# Efficiency at maximum power of a low-dissipation Carnot cycle

**Conventions.** Heat $Q$ is positive when it enters the working system, and work $W$ is positive when the system delivers it. The entropy of a density matrix is $S=-k_B\,\mathrm{Tr}\,\rho\ln\rho$. The two baths have temperatures $T_h>T_c>0$, and $\eta_C=1-T_c/T_h$ is the Carnot efficiency. An isotherm is a stroke during which the system is coupled to one bath of fixed temperature. An overdot denotes a time derivative, and a star marks a value at maximum power.

## Problem 1. Entropy production of a slow isotherm

A system with finitely many states has the Hamiltonian $H=\sum_n E_n(t)|n\rangle\langle n|$, with fixed eigenvectors, and the density matrix $\rho=\sum_n p_n|n\rangle\langle n|$, with all $p_n>0$. In contact with a bath at temperature $T$ it obeys the Markovian master equation

$$\dot p_n=\sum_m\left(w_{nm}p_m-w_{mn}p_n\right).$$

The rates connect all states and satisfy detailed balance: $K_{nm}=w_{nm}\pi_m$ is symmetric, where $\pi_n=e^{-E_n/k_BT}/Z$ is the instantaneous Gibbs distribution. The heat current is $\dot Q=\sum_nE_n\dot p_n$.

**(a)** Show that the entropy production rate $\dot S_i=\dot S-\dot Q/T$ is non-negative.

**(b)** The populations are led along a prescribed smooth, non-constant path $p_n(s)$, with $s=t/\tau$ running from 0 to 1. Assume that energies and rates realising this path exist and have a smooth expansion in $1/\tau$, and that the limiting rates still connect all states. Show that the stroke produces the entropy $\Sigma/\tau+O(\tau^{-2})$, with $\Sigma>0$ independent of $\tau$.

### Solution

**(a)** Put $u_n=p_n/\pi_n$. Detailed balance turns the master equation into

$$\dot p_n=\sum_mK_{nm}(u_m-u_n).$$

Since $\sum_n\dot p_n=0$, we have $\dot S=-k_B\sum_n\dot p_n\ln p_n$ and $\dot Q/T=-k_B\sum_n\dot p_n\ln\pi_n$. Subtracting, and symmetrising the double sum in $n$ and $m$, gives

$$\dot S_i=-k_B\sum_n\dot p_n\ln u_n=\frac{k_B}{2}\sum_{n,m}K_{nm}(u_n-u_m)(\ln u_n-\ln u_m).\tag{1}$$

The logarithm is an increasing function, so no term is negative.

**(b)** Let a prime denote $d/ds$, so that $\dot p_n=p_n'/\tau$, and let $K^0_{nm}$ be the limit of $K_{nm}$ for $\tau\to\infty$. At order $\tau^0$ the master equation reads $\sum_mK^0_{nm}(u_m-u_n)=0$. Multiplying by $u_n$ and summing over $n$ gives $\sum_{n,m}K^0_{nm}(u_n-u_m)^2=0$. All states are connected, so the $u_n$ are equal at this order, and normalisation makes them 1. Hence

$$u_n=1+\frac{\varphi_n(s)}{\tau}+O(\tau^{-2}),\qquad p_n'=\sum_mK^0_{nm}(\varphi_m-\varphi_n).$$

By the same argument, two solutions $\varphi_n$ of the last equation differ by a constant, so the differences $\varphi_n-\varphi_m$ are fixed by the path and the limiting rates. Each of the two brackets in (1) equals $(\varphi_n-\varphi_m)/\tau$ to leading order. Integration with $dt=\tau\,ds$ yields

$$S_i=\frac{\Sigma}{\tau}+O(\tau^{-2}),\qquad \Sigma=\frac{k_B}{2}\int_0^1ds\sum_{n,m}K^0_{nm}(\varphi_n-\varphi_m)^2.\tag{2}$$

Wherever the populations move, the $\varphi_n$ cannot all be equal, so $\Sigma>0$. The coefficient $\Sigma$ has the dimension of entropy times time.

## Problem 2. Heat and work in one cycle

A hot isotherm of duration $\tau_h$ takes the system from $\rho_A$ to $\rho_B$, with $\Delta S=S(\rho_B)-S(\rho_A)>0$. A cold isotherm of duration $\tau_c$ takes it back. Between the isotherms the system is decoupled and its levels are shifted instantaneously. Switching the couplings is assumed to cost neither work nor time.

The *low-dissipation model* is defined by keeping the leading term of (2): the isotherms produce the entropies $\Sigma_h/\tau_h$ and $\Sigma_c/\tau_c$. Find the heats, the work and the mean power. Show that the efficiency is below $\eta_C$ whenever the cycle delivers work.

### Solution

During a level shift $H$ commutes with $\rho$. The state does not change, so no heat flows and no entropy is produced. Because the end states $\rho_A$ and $\rho_B$ are prescribed, $\Delta S$ does not depend on the durations.

The entropy balance of an isotherm says that $Q/T$ equals the entropy change of the system minus the entropy produced. Therefore

$$Q_h=T_h\left(\Delta S-\frac{\Sigma_h}{\tau_h}\right),\qquad Q_c=-T_c\left(\Delta S+\frac{\Sigma_c}{\tau_c}\right).\tag{3}$$

State and Hamiltonian return to their initial values after one cycle, so the first law gives $W=Q_h+Q_c$. With the abbreviations

$$A=(T_h-T_c)\Delta S,\qquad a=T_h\Sigma_h,\qquad b=T_c\Sigma_c,$$

the work and the mean power are

$$W=A-\frac{a}{\tau_h}-\frac{b}{\tau_c},\qquad P=\frac{W}{\tau_h+\tau_c}.\tag{4}$$

Here $A$ is the reversible work, and $a/\tau_h$ and $b/\tau_c$ are the amounts of work lost on the two isotherms.

Since $Q_c<0$, a positive $W$ implies $Q_h>0$. Eliminating $\Delta S$ between the two equations (3) gives

$$\eta=\frac{W}{Q_h}=\eta_C-\frac{T_c}{Q_h}\left(\frac{\Sigma_h}{\tau_h}+\frac{\Sigma_c}{\tau_c}\right)<\eta_C.$$

As both durations tend to infinity, $\eta$ tends to $\eta_C$ and $P$ tends to zero.

## Problem 3. The durations that maximise the power

Maximise (4) over $\tau_h>0$ and $\tau_c>0$ at fixed temperatures and fixed $\Delta S$, $\Sigma_h$ and $\Sigma_c$. Prove that the maximum is global, and find the work per cycle there.

### Solution

First hold the period $\tau_p=\tau_h+\tau_c$ fixed. Multiplying out verifies the identity

$$\frac{a}{\tau_h}+\frac{b}{\tau_c}=\frac{D}{\tau_p}+\frac{(\sqrt a\,\tau_c-\sqrt b\,\tau_h)^2}{\tau_p\tau_h\tau_c},\qquad D=(\sqrt a+\sqrt b)^2.$$

The last term is non-negative. The lost work is therefore least when this term vanishes, which happens for

$$\frac{\tau_c}{\tau_h}=x,\qquad x=\sqrt{\frac ba}=\sqrt{\frac{T_c\Sigma_c}{T_h\Sigma_h}}.\tag{5}$$

In terms of this ratio $D=a(1+x)^2$. With the period so divided, the power is a quadratic function of $1/\tau_p$, and completing the square gives

$$P=\frac{A}{\tau_p}-\frac{D}{\tau_p^2}=\frac{A^2}{4D}-D\left(\frac1{\tau_p}-\frac{A}{2D}\right)^2.$$

The maximum lies at $\tau_p^*=2D/A$. Each of the two steps discards a non-negative square that vanishes at a single value, so the maximum is global and unique. Dividing the period in the ratio (5) gives

$$\tau_h^*=\frac{2T_h\Sigma_h(1+x)}{(T_h-T_c)\Delta S},\qquad \tau_c^*=x\,\tau_h^*,\qquad P^*=\frac{(T_h-T_c)^2\Delta S^2}{4T_h\Sigma_h(1+x)^2}.\tag{6}$$

The two losses at the optimum are

$$\frac{a}{\tau_h^*}=\frac A2\,\frac1{1+x},\qquad \frac{b}{\tau_c^*}=\frac A2\,\frac{x}{1+x}.\tag{7}$$

They add up to $A/2$. Hence $W^*=A/2$: at maximum power the cycle delivers half of the reversible work, whatever the values of $\Sigma_h$ and $\Sigma_c$.

## Problem 4. The efficiency at maximum power

Show that

$$\eta^*=\frac{\eta_C(1+x)}{(1+x)^2+\dfrac{T_c}{T_h}\left(1-\dfrac{\Sigma_c}{\Sigma_h}\right)},\tag{8}$$

and determine on which parameters this efficiency depends.

### Solution

Write the reversible work as $A=\eta_CT_h\Delta S$. By (3) and (7), the heat taken from the hot bath is

$$Q_h^*=T_h\Delta S-\frac{A}{2(1+x)}=T_h\Delta S\left[1-\frac{\eta_C}{2(1+x)}\right].$$

Dividing $W^*=\eta_CT_h\Delta S/2$ by this heat gives

$$\eta^*=\frac{\eta_C}{2-\dfrac{\eta_C}{1+x}}=\frac{\eta_C(1+x)}{2(1+x)-\eta_C}.\tag{9}$$

By (5), $(T_c/T_h)(\Sigma_c/\Sigma_h)=x^2$. The denominator of (8) is thus

$$(1+x)^2+\frac{T_c}{T_h}-x^2=1+2x+(1-\eta_C)=2(1+x)-\eta_C,$$

which is the last denominator in (9). This proves (8).

The entropy change $\Delta S$ has cancelled, and $\eta^*$ is a function of the two ratios $T_c/T_h$ and $\Sigma_c/\Sigma_h$. Multiplying both dissipation coefficients by one factor multiplies the durations (6) by that factor, divides $P^*$ by it and leaves $\eta^*$ unchanged.

## Problem 5. Bounds and the symmetric case

**(a)** Find the range of $\eta^*$ at fixed temperatures.

**(b)** Evaluate $\eta^*$ for $\Sigma_c=\Sigma_h$.

**(c)** Expand $\eta^*$ to second order in $\eta_C$ at fixed $\Sigma_c/\Sigma_h$.

### Solution

**(a)** As $\Sigma_c/\Sigma_h$ runs over the positive numbers, so does $x$. From (9),

$$\frac{\partial\eta^*}{\partial x}=-\frac{\eta_C^2}{[2(1+x)-\eta_C]^2}<0.$$

The efficiency decreases monotonically between its limits at $x\to0$ and $x\to\infty$, so

$$\frac{\eta_C}{2}\le\eta^*\le\frac{\eta_C}{2-\eta_C}.\tag{10}$$

For finite positive coefficients both inequalities are strict. The upper bound is the limit $\Sigma_c/\Sigma_h\to0$, and the lower bound is the limit $\Sigma_c/\Sigma_h\to\infty$.

Equation (7) accounts for the two limits. The work is $A/2$ in both. For $x\to0$ the whole loss falls on the hot isotherm and reduces the heat intake to $T_h\Delta S-A/2$. For $x\to\infty$ the whole loss falls on the cold isotherm, and the intake keeps its reversible value $T_h\Delta S$.

**(b)** For equal coefficients $x=\sqrt{T_c/T_h}$, so that $\eta_C=1-x^2$. The second term in the denominator of (8) vanishes, and

$$\eta^*=\frac{1-x^2}{1+x}=1-\sqrt{\frac{T_c}{T_h}}\equiv\eta_{CA}.\tag{11}$$

This is the Curzon–Ahlborn efficiency. By the monotonicity found in (a), $\eta^*>\eta_{CA}$ for $\Sigma_c<\Sigma_h$, and $\eta^*<\eta_{CA}$ for $\Sigma_c>\Sigma_h$.

**(c)** Put $x_0=\sqrt{\Sigma_c/\Sigma_h}$. Then $x=x_0\sqrt{1-\eta_C}=x_0+O(\eta_C)$, and the geometric series for (9) gives

$$\eta^*=\frac{\eta_C}{2}+\frac{\eta_C^2}{4(1+x_0)}+O(\eta_C^3).\tag{12}$$

The linear coefficient is $1/2$ for every ratio of the dissipation coefficients. The quadratic coefficient lies between 0 and $1/4$, and equals $1/8$ in the symmetric case.

A common initial slope of $1/2$ keeps the curves of $\eta^*$ against $\eta_C$ together near equilibrium, so the ratio of the dissipation coefficients matters little there. At larger $\eta_C$ the curves, drawn from (9) for $\Sigma_c/\Sigma_h=1/4$, $1$ and $4$, separate between the two bounds (10), with the smallest ratio giving the highest efficiency. They meet the upper bound again as $\eta_C\to1$, because $x\to0$ in this limit for any fixed ratio.

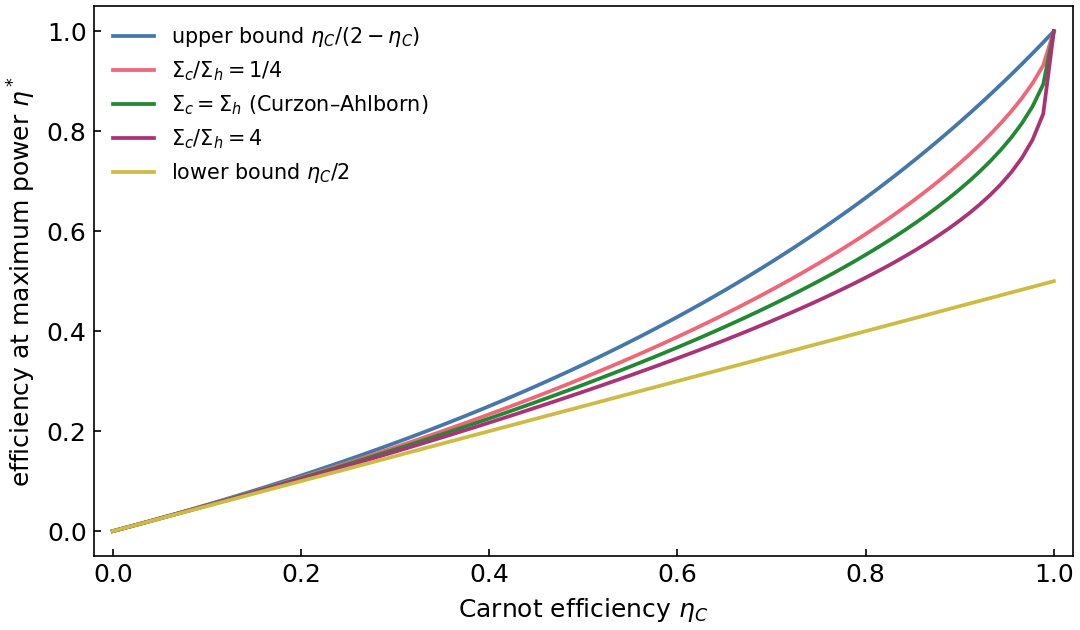

## Problem 6. The dissipation coefficient of a single-level dot

A model quantum dot has one spinless level, with annihilation operator $d$. A gate sets the level energy $\varepsilon(t)$, measured from the chemical potential of a lead at temperature $T$. Take as premises the weak-coupling Markov limit, $\hbar\Gamma\ll k_BT$, a tunnelling rate $\Gamma$ independent of energy, and transition rates that follow the instantaneous level. The dot then obeys the Lindblad equation

$$\dot\rho=-\frac i\hbar[\varepsilon d^\dagger d,\rho]+\Gamma f\,\mathcal D[d^\dagger]\rho+\Gamma(1-f)\,\mathcal D[d]\rho,$$

where $f=1/(e^{\varepsilon/k_BT}+1)$ and $\mathcal D[C]\rho=C\rho C^\dagger-\tfrac12\{C^\dagger C,\rho\}$. The state is diagonal, with occupation $p$.

**(a)** Find $\Sigma$ for a path $p(s)$.

**(b)** Minimise $\Sigma$ between given end points.

**(c)** Find the level energy that drives the dot along the minimising path.

### Solution

**(a)** Inserting $\rho=(1-p)|0\rangle\langle0|+p|1\rangle\langle1|$ makes the commutator vanish and leaves

$$\dot p=\Gamma f(1-p)-\Gamma(1-f)p=\Gamma(f-p).\tag{13}$$

This is the master equation of Problem 1 with $E_0=0$, $E_1=\varepsilon$, $\pi_1=f$ and $K_{10}=\Gamma f(1-f)$. The heat current from the lead is $\varepsilon\dot p$. For $\tau\to\infty$ we have $f\to p$, so $K^0_{10}=\Gamma p(1-p)$ and $p'=K^0_{10}(\varphi_0-\varphi_1)$. The double sum in (2) has two equal terms, and

$$\Sigma=\frac{k_B}{\Gamma}\int_0^1\frac{p'^2}{p(1-p)}\,ds.$$

**(b)** Substitute $p=\sin^2(\theta/2)$ with $0<\theta<\pi$. Then $dp/d\theta=\tfrac12\sin\theta=\sqrt{p(1-p)}$, and the integrand becomes $\theta'^2$. Let $\Delta\theta$ be the total change of the angle and $L=|\Delta\theta|$. Since the integral of $\theta'$ is $\Delta\theta$,

$$\int_0^1\theta'^2\,ds=L^2+\int_0^1(\theta'-\Delta\theta)^2\,ds.$$

The minimum is reached when $\theta$ changes at a constant rate, and its value is

$$\Sigma=\frac{k_BL^2}{\Gamma}.\tag{14}$$

It is the same for both directions of the path and does not contain the temperature.

**(c)** Solve (13) for $f$. With the constant $\delta=\dot\theta/\Gamma=\Delta\theta/(\Gamma\tau)$,

$$f=p+\delta\sqrt{p(1-p)},\qquad \varepsilon=k_BT\ln\frac{1-f}{f}.\tag{15}$$

In terms of the angle,

$$\frac fp=1+\delta\cot\frac\theta2,\qquad \frac{1-f}{1-p}=1-\delta\tan\frac\theta2.\tag{16}$$

A finite level energy exists as long as both ratios are positive along the stroke. This holds for sufficiently large $\tau$. The energy (15) is then smooth in $1/\tau$, so the assumption of Problem 1(b) is met.

## Problem 7. The dot as an engine

The dot is coupled alternately to a hot lead, with rate $\Gamma_h$, and to a cold lead, with rate $\Gamma_c$. The leads have the same chemical potential, so the transfer of electrons between them involves no chemical work. On the hot isotherm the occupation rises from $p_A$ to $p_B$, where $0<p_A<p_B\le1/2$. On the cold isotherm it returns. Both strokes follow the minimising path of Problem 6.

**(a)** Find the efficiency, the durations and the power at maximum power in the low-dissipation model.

**(b)** Find an upper bound on $P^*$ that is independent of the end points.

**(c)** Find $|\delta|$ on each isotherm at the optimum.

### Solution

**(a)** Define $\sigma(p)=-p\ln p-(1-p)\ln(1-p)$. Then

$$\Delta S=k_B\Delta\sigma,\qquad \Delta\sigma=\sigma(p_B)-\sigma(p_A),\qquad L=\theta_B-\theta_A,$$

with $\theta_{A,B}=2\arcsin\sqrt{p_{A,B}}$. The two strokes have the same $L$, so (14) gives $\Sigma_c/\Sigma_h=\Gamma_h/\Gamma_c$. Equations (5) and (8) become

$$x=\sqrt{\frac{T_c\Gamma_h}{T_h\Gamma_c}},\qquad \eta^*=\frac{\eta_C(1+x)}{(1+x)^2+\dfrac{T_c}{T_h}\left(1-\dfrac{\Gamma_h}{\Gamma_c}\right)}.\tag{17}$$

The end points have dropped out of the efficiency. Equal tunnelling rates give $\eta_{CA}$. The upper bound in (10) is approached for $\Gamma_c/\Gamma_h\to\infty$, and the lower bound for $\Gamma_c/\Gamma_h\to0$. From (6),

$$\tau_h^*=\frac{2L^2(1+x)}{\Gamma_h\eta_C\Delta\sigma},\qquad \tau_c^*=x\tau_h^*,\qquad P^*=\frac{k_BT_h\Gamma_h\eta_C^2}{4(1+x)^2}\left(\frac{\Delta\sigma}{L}\right)^2.\tag{18}$$

**(b)** The ratio $\Delta\sigma/L$ is the mean of $d\sigma/d\theta$ over the stroke. With $y=\ln[(1-p)/p]\ge0$,

$$\frac{d\sigma}{d\theta}=y\sqrt{p(1-p)}=\frac{y}{2\cosh(y/2)}\equiv g(y).$$

The function $g$ vanishes at $y=0$ and for $y\to\infty$, and it is stationary where $y\tanh(y/2)=2$. The left side of this condition increases monotonically, so there is a single root, $y_0$ = 2.40. The maximum is $g_0=g(y_0)$ = 0.663. A mean cannot exceed the maximum, hence

$$P^*\le\frac{k_BT_h\Gamma_h\eta_C^2\,g_0^2}{4(1+x)^2}.\tag{19}$$

**(c)** Write $\delta=\delta_h$ on the hot isotherm and $\delta=-\delta_c$ on the cold one. Using (18) and $\Gamma_h/\Gamma_c=x^2T_h/T_c$,

$$\delta_h=\frac{L}{\Gamma_h\tau_h^*}=\frac{\eta_C\Delta\sigma}{2L(1+x)},\qquad \delta_c=\frac{L}{\Gamma_c\tau_c^*}=x\,\frac{T_h}{T_c}\,\delta_h.\tag{20}$$

At fixed end points and rates, both vanish in proportion to $\eta_C$ as the temperatures approach each other. On the interval of the strokes $\tan(\theta/2)\le\cot(\theta/2)\le\cot(\theta_A/2)$. The ratios (16) are therefore positive on both isotherms if

$$\max(\delta_h,\delta_c)\cot\frac{\theta_A}{2}<1.\tag{21}$$

## Problem 8. A numerical cycle and its gate voltages

Take $T_h$ = 2 K, $T_c$ = 1.5 K, $p_A$ = 0.05 and $p_B$ = 0.3. The assumed tunnelling rates of the model dot are $\Gamma_h$ = 0.1 ns⁻¹ and $\Gamma_c$ = 0.4 ns⁻¹. The gate voltage $V_g$ shifts the level according to $\varepsilon=-\kappa eV_g$, where $e$ is the elementary charge and the assumed lever arm is $\kappa$ = 0.1.

**(a)** Compute the operating point of maximum power.

**(b)** Give the gate voltages at the four corners of the cycle.

**(c)** Find the effect of interchanging the two tunnelling rates.

### Solution

**(a)** The larger of the two coupling parameters is $\hbar\Gamma_c/k_BT_c$ = 0.0020, in keeping with the weak-coupling premise. The end points give $\Delta\sigma$ = 0.412 and $L$ = 0.708. By (14), $\Sigma_h/k_B$ = 5.02 ns and $\Sigma_c/k_B$ = 1.25 ns. Equation (17) gives $x$ = 0.433, and the model's operating point follows from (18) and Problem 4.

| Quantity | Value |
|---|---|
| Hot duration $\tau_h^*$ | 139 ns |
| Cold duration $\tau_c^*$ | 60.4 ns |
| Heat intake $Q_h^*$ | 0.0649 meV |
| Work $W^*$ | 0.00888 meV |
| Power $P^*$ | 7.12 × 10⁻¹⁸ W |
| Efficiency $\eta^*$ | 0.137 |

With $\eta_C$ = 0.250, the bounds (10) are 0.125 and 0.143, and $\eta_{CA}$ = 0.134. The efficiency lies between $\eta_{CA}$ and the upper bound, as $\Gamma_c>\Gamma_h$ requires. The power is 77 percent of the bound (19).

**(b)** Equation (20) gives $\delta_h$ = 0.0508 and $\delta_c$ = 0.0293. The left side of (21) is 0.221, which is below 1, so the protocol (15) exists on both isotherms. Its end values are as follows.

| Corner | $p$ | $\varepsilon$ (meV) | $V_g$ (mV) |
|---|---|---|---|
| Start of hot isotherm | 0.05 | 0.471 | −4.71 |
| End of hot isotherm | 0.3 | 0.127 | −1.27 |
| Start of cold isotherm | 0.3 | 0.118 | −1.18 |
| End of cold isotherm | 0.05 | 0.399 | −3.99 |

The level falls while the hot lead fills the dot, and it is lowered further with the dot decoupled. It rises while the dot empties into the cold lead, and a second decoupled shift raises it to its starting value.

**(c)** After the interchange $x$ = 1.73, the efficiency is 0.131 and the power is 7.84 × 10⁻¹⁸ W. Giving the larger rate to the hot lead thus raises the maximum power and lowers the efficiency below $\eta_{CA}$.

## Problem 9. The dot cycle beyond the leading term

Keep the durations (18) and the protocol (15), with (21) satisfied, but do not truncate the entropy production.

**(a)** Express the entropy produced on an isotherm as an integral, and find its term of order $\delta^2$.

**(b)** Find the leading corrections to the work and the efficiency for small $\eta_C$, at fixed end points and rates.

**(c)** Evaluate the untruncated cycle for the data of Problem 8(a).

### Solution

**(a)** The protocol (15) solves (13) at finite duration, so the cycle still closes and $\Delta S$ is unchanged. For two states, (1) reads

$$\dot S_i=k_B\,\dot p\,\ln\frac{f(1-p)}{p(1-f)}.$$

With (16) and $dp=\tfrac12\sin\theta\,d\theta$,

$$S_i=\frac{k_B}{2}\int\sin\theta\,\ln\frac{1+\delta\cot(\theta/2)}{1-\delta\tan(\theta/2)}\,d\theta,\tag{22}$$

taken from the initial to the final angle of the stroke. Under (21) the power series of the logarithm in $\delta$ converges. The identities $\cot(\theta/2)+\tan(\theta/2)=2/\sin\theta$ and $\cot(\theta/2)-\tan(\theta/2)=2\cot\theta$ reduce the integrand, including the factor $1/2$, to $\delta-\delta^2\cot\theta+O(\delta^3)$. With $\Lambda=\ln(\sin\theta_B/\sin\theta_A)>0$, the two strokes give

$$\frac{S_{i,h}}{k_B}=L\delta_h-\Lambda\delta_h^2+O(\delta_h^3),\qquad \frac{S_{i,c}}{k_B}=L\delta_c+\Lambda\delta_c^2+O(\delta_c^3).$$

The first terms are $L^2/(\Gamma_h\tau_h)$ and $L^2/(\Gamma_c\tau_c)$, in agreement with (14).

**(b)** The work is $W=A-T_hS_{i,h}-T_cS_{i,c}$. The quadratic terms change it by

$$k_B\Lambda\left(T_h\delta_h^2-T_c\delta_c^2\right)=k_BT_h\Lambda\delta_h^2\left(1-\frac{\Gamma_h}{\Gamma_c}\right),$$

where (20) has been used. Dividing by $W^*=\eta_Ck_BT_h\Delta\sigma/2$ gives

$$\frac{W-W^*}{W^*}=\frac{\eta_C\Lambda\,\Delta\sigma}{2L^2(1+x)^2}\left(1-\frac{\Gamma_h}{\Gamma_c}\right)+O(\eta_C^2).\tag{23}$$

The relative change of $Q_h$ is of order $\delta_h^2$, and thus of order $\eta_C^2$. The relative change of the efficiency therefore has the same leading term (23). Since $\eta^*=\eta_C/2+O(\eta_C^2)$, the linear term of (12) is unaffected. At these durations the quadratic term of (12) is unaffected for $\Gamma_h=\Gamma_c$, and it is shifted for unequal rates.

**(c)** Here $\Lambda$ = 0.743. Numerical integration of (22), with $Q_h=T_h(\Delta S-S_{i,h})$, gives the last column of the table.

| Quantity | Low-dissipation model | Untruncated, same durations |
|---|---|---|
| $S_{i,h}/k_B$ | 0.0360 | 0.0342 |
| $S_{i,c}/k_B$ | 0.0208 | 0.0214 |
| $W$ (meV) | 0.00888 | 0.00910 |
| $\eta$ | 0.137 | 0.140 |

The untruncated work exceeds $W^*$ by 2.4 percent, while the leading term of (23) gives 2.8 percent. Driven with the durations that maximise the low-dissipation power, the model dot delivers 7.29 × 10⁻¹⁸ W at an efficiency of 0.140, which is 1.9 percent above the value given by (8).